# Flat electron density in an electronegative core: a two-cell model

**Claim.** Let electrons and negative ions both be in Boltzmann equilibrium in the same potential, at temperatures $T_e$ and $T_-$. Then

$$\frac{n_e}{n_{e0}}=\left(\frac{n_-}{n_{-0}}\right)^{1/\gamma},\qquad \gamma=\frac{T_e}{T_-},$$

and the potential lies below its central value by $T_-\ln(n_{-0}/n_-)$. For $\gamma\gg1$ the electrons stay nearly uniform as long as $\ln(n_{-0}/n_-)\ll\gamma$. Two cells suffice to show this.

**Conventions.**

- Temperatures are in volts: $T_j$ stands for $k_BT_j/e$, with $e>0$.
- Index 0 is the centre of the core, index 1 its edge.
- The potential is zero at the centre and $-U$ at the edge, with $U\ge0$.
- The electronegativity is $\alpha=n_-/n_e$.

**Setting.** The core of a capacitive O$_2$ discharge, modelled with electrons, one species of singly charged negative ion and one of singly charged positive ion. Given: $T_e=$ 3 V and $T_-=$ 0.03 V, so $\gamma=$ 100. All densities and the potential are stationary.

## 1. The model

Take two cells of equal volume. A negative particle has an energy higher by $eU$ in cell 1 than in cell 0. Species $j$ (with $j=e$ or $-$) passes from 0 to 1 with frequency $\nu_jb_j$ and returns with frequency $\nu_j$, where

$$b_j=e^{-U/T_j}.$$

This ratio of frequencies is detailed balance at temperature $T_j$. The net transfer from 0 to 1, per volume and time, is

$$G_j=\nu_j\,(b_jn_{j0}-n_{j1})
\quad\Rightarrow\quad
\frac{n_{j1}}{n_{j0}}=b_j-\frac{G_j}{\nu_jn_{j0}}.$$

**Premise (Boltzmann equilibrium).** Exchange is fast against net transfer: $G_j/(\nu_jn_{j0}b_j)\to0$ for both negative species. Then

$$\frac{n_{e1}}{n_{e0}}=e^{-U/T_e},\qquad \frac{n_{-1}}{n_{-0}}=e^{-U/T_-}.$$

**Premise (quasi-neutrality).** In each cell $n_+=n_e+n_-$. This fixes the positive-ion density. No Boltzmann relation is imposed on the positive ions.

## 2. Closed solution

Prescribe the fall of the negative ions, $s=n_{-1}/n_{-0}$ with $0<s\le1$. The second Boltzmann relation gives the potential drop:

$$U=T_-\ln\frac1s .$$

Insert it in the first:

$$\frac{n_{e1}}{n_{e0}}=\exp\!\left(-\frac{T_-}{T_e}\ln\frac1s\right)=s^{1/\gamma}.$$

Quasi-neutrality supplies the rest. With central electronegativity $\alpha_0$,

$$\frac{n_{+1}}{n_{+0}}=\frac{s^{1/\gamma}+\alpha_0s}{1+\alpha_0},\qquad
\alpha_1=\alpha_0\,s^{1-1/\gamma}.$$

**Why the electrons are flat.** Both species climb the same step $eU$. Measured in its own temperature, the step is $\ln(1/s)$ for the ions and $\ln(1/s)/\gamma$ for the electrons.

**Control case.** For $T_e=T_-$ the formula gives $n_{e1}/n_{e0}=s$, and the electrons fall as much as the ions. The flatness comes from $\gamma\gg1$.

**Imbalance form.** Define $m_j=(n_{j0}-n_{j1})/(n_{j0}+n_{j1})$. The Boltzmann ratios give

$$m_j=\tanh\frac{U}{2T_j}
\quad\Rightarrow\quad
m_e=\tanh\!\left(\frac{\operatorname{artanh}m_-}{\gamma}\right).$$

## 3. Numbers

Take $s=$ 0.05 as given and an assumed central electronegativity $\alpha_0=$ 50. The results that contain $\alpha_0$ belong to this model discharge.

- Potential drop: $U=$ 0.0899 V.
- Electron ratio: $n_{e1}/n_{e0}=$ 0.9705.
- Positive-ion ratio: $n_{+1}/n_{+0}=$ 0.0680.
- Imbalances: $m_-=$ 0.905 and $m_e=$ 0.0150.

The same formulas for four values of $s$:

| $s$ | $U$ (V) | $n_{e1}/n_{e0}$ | $n_{+1}/n_{+0}$ | $\alpha_1$ |
|---|---|---|---|---|
| 0.5 | 0.0208 | 0.9931 | 0.510 | 25.2 |
| 0.2 | 0.0483 | 0.9840 | 0.215 | 10.2 |
| 0.05 | 0.0899 | 0.9705 | 0.0680 | 2.58 |
| 0.02 | 0.117 | 0.9616 | 0.0385 | 1.04 |

**What balances the lost negative charge.** Subtract quasi-neutrality in cell 1 from that in cell 0:

$$n_{+0}-n_{+1}=n_{e0}\left[(1-s^{1/\gamma})+\alpha_0(1-s)\right].$$

The first term is the electron part. For $s=$ 0.05 it makes up 0.0621 percent of the bracket. The positive ions follow the negative ions.

## 4. How flat?

Write $L=\ln(1/s)$. For $y\ge0$, $\;y-y^2/2\le1-e^{-y}\le y$. With $y=L/\gamma$,

$$\frac{L}{\gamma}-\frac{L^2}{2\gamma^2}\;\le\;1-\frac{n_{e1}}{n_{e0}}\;\le\;\frac{L}{\gamma}.$$

For $s=$ 0.05 the bounds are 0.02951 and 0.02996, and the model gives 0.02951. The relative fall of $n_e$ grows at most as the logarithm of the fall of $n_-$, divided by $\gamma$.

**Where the core ends.** Define the edge of the core by $\alpha_1=1$, with $\alpha_0>1$ and $\gamma>1$. Then $s$ is no longer free. From $\alpha_0s^{1-1/\gamma}=1$,

$$s_c=\alpha_0^{-\gamma/(\gamma-1)},\qquad
\left.\frac{n_{e1}}{n_{e0}}\right|_c=\alpha_0^{-1/(\gamma-1)},\qquad
U_c=\frac{T_eT_-}{T_e-T_-}\ln\alpha_0 .$$

For the model discharge: $s_c=$ 0.0192, an electron ratio of 0.9613 and $U_c=$ 0.119 V. The table's values of $s$ all lie above $s_c$, hence inside the core.

## 5. Two consistency checks

**Positive ions prescribed.** Let $p=n_{+1}/n_{+0}$ be given instead of $s$, with $0<p\le1$. Then $U$ solves

$$\frac{e^{-U/T_e}+\alpha_0e^{-U/T_-}}{1+\alpha_0}=p .$$

The left side decreases strictly from 1 at $U=0$ to 0 as $U\to\infty$, so there is one solution. For $p=(s^{1/\gamma}+\alpha_0s)/(1+\alpha_0)$ it is $U=T_-\ln(1/s)$, as in section 2. The power law does not depend on which quantity is prescribed.

**Positive ions flow outward.** Their energy is lower by $eU$ in cell 1. Detailed balance at a temperature $T_+$ then gives frequencies $\nu_+$ outward and $\nu_+e^{-U/T_+}$ inward, and

$$G_+=\nu_+\left(n_{+0}-n_{+1}e^{-U/T_+}\right).$$

For $U>0$ we have $n_{+1}<n_{+0}$, so $G_+>0$. The positive ions are not in Boltzmann equilibrium, which would require $n_{+1}>n_{+0}$. Ionisation, attachment and recombination conserve charge within a cell, so constant charge in cell 0 demands $G_+=G_e+G_-$. A finite net transfer of negative particles is compatible with the Boltzmann premise, because that premise takes $G_j$ small against the exchange $\nu_jb_jn_{j0}$, not zero.

## 6. Comparison with the general statement

Now let the potential $\phi(X)$ vary continuously, with $\phi=0$ at the centre. For negative particles with mobility $\mu_j>0$ and diffusion coefficient $D_j$, the flux is

$$\Gamma_j=-D_j\frac{dn_j}{dX}+\mu_jn_j\frac{d\phi}{dX}.$$

Use the Einstein relation $D_j=\mu_jT_j$ with uniform $T_j$, and take the limit in which $\Gamma_j$ vanishes against each of its two terms:

$$\frac1{n_j}\frac{dn_j}{dX}=\frac1{T_j}\frac{d\phi}{dX}
\quad\Rightarrow\quad
n_j=n_{j0}\,e^{\phi/T_j}.$$

Eliminating $\phi$ between $j=e$ and $j=-$ gives

$$\frac{n_e(X)}{n_{e0}}=\left(\frac{n_-(X)}{n_{-0}}\right)^{1/\gamma},\qquad
\phi(X)=-T_-\ln\frac{n_{-0}}{n_-(X)} .$$

| | Two cells | Continuum |
|---|---|---|
| Premise | fast exchange | drift balances diffusion |
| Potential | $-U$ in cell 1 | $\phi(X)$ |
| Electron ratio | $s^{1/\gamma}$ | $[n_-(X)/n_{-0}]^{1/\gamma}$ |
| Holds for | one pair of cells | each $X$ |

The two agree without a discretisation error. In a chain of cells at potentials $-U_k$ with $U_0=0$, the ratios of neighbours multiply to

$$\prod_{k=0}^{M-1}e^{-(U_{k+1}-U_k)/T_j}=e^{-U_M/T_j},$$

so the intermediate cells drop out.

**Any profile.** If $s\le n_-(X)/n_{-0}\le1$ throughout the core, then $s^{1/\gamma}\le n_e(X)/n_{e0}\le1$ throughout. The edge cell thus gives the lower bound for the continuum.

**One profile.** Assume a parabola, $n_-/n_{-0}=1-(1-s)x^2$, where $x$ runs from 0 at the centre to 1 at the edge. The mean densities are

$$\frac{\bar n_-}{n_{-0}}=\frac{2+s}{3},\qquad
\frac{\bar n_e}{n_{e0}}=\int_0^1\left[1-(1-s)x^2\right]^{1/\gamma}dx .$$

For $s=$ 0.05 they are 0.683 and 0.9948. The electron mean lies between the edge value 0.9705 and 1, as the bound requires.

The electron curve stays nearly flat across the core, while the negative-ion curve falls to 0.05 of its central value at the edge. Both densities are plotted relative to their central values for the assumed parabola, with $T_e=$ 3 V and $T_-=$ 0.03 V held fixed.

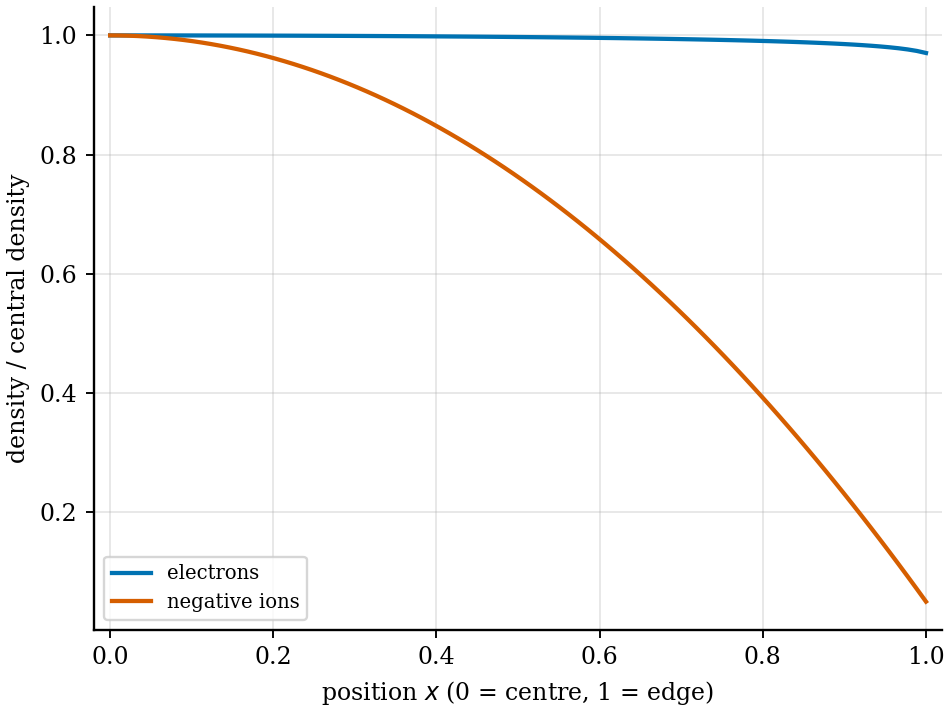

## 7. Problems

**1.** By what factor must $n_-$ change for $n_e$ to fall to 0.9 of its central value? Is that point still in the core of the model discharge?

*Answer.* Invert the power law: $s=(n_{e1}/n_{e0})^{\gamma}=$ 2.66 × 10⁻⁵. The potential drop is $T_e\ln(n_{e0}/n_{e1})=$ 0.316 V. There $\alpha_1=$ 0.00148, which is below 1, so the point lies outside the core.

**2.** Raise the negative-ion temperature to 0.06 V at the same $T_e$ and the same $s=$ 0.05. Find $U$ and the electron ratio.

*Answer.* $U=$ 0.180 V and $n_{e1}/n_{e0}=s^{T_-/T_e}=$ 0.9418. At fixed $s$ the drop is proportional to $T_-$, so hotter negative ions make the electron profile less flat.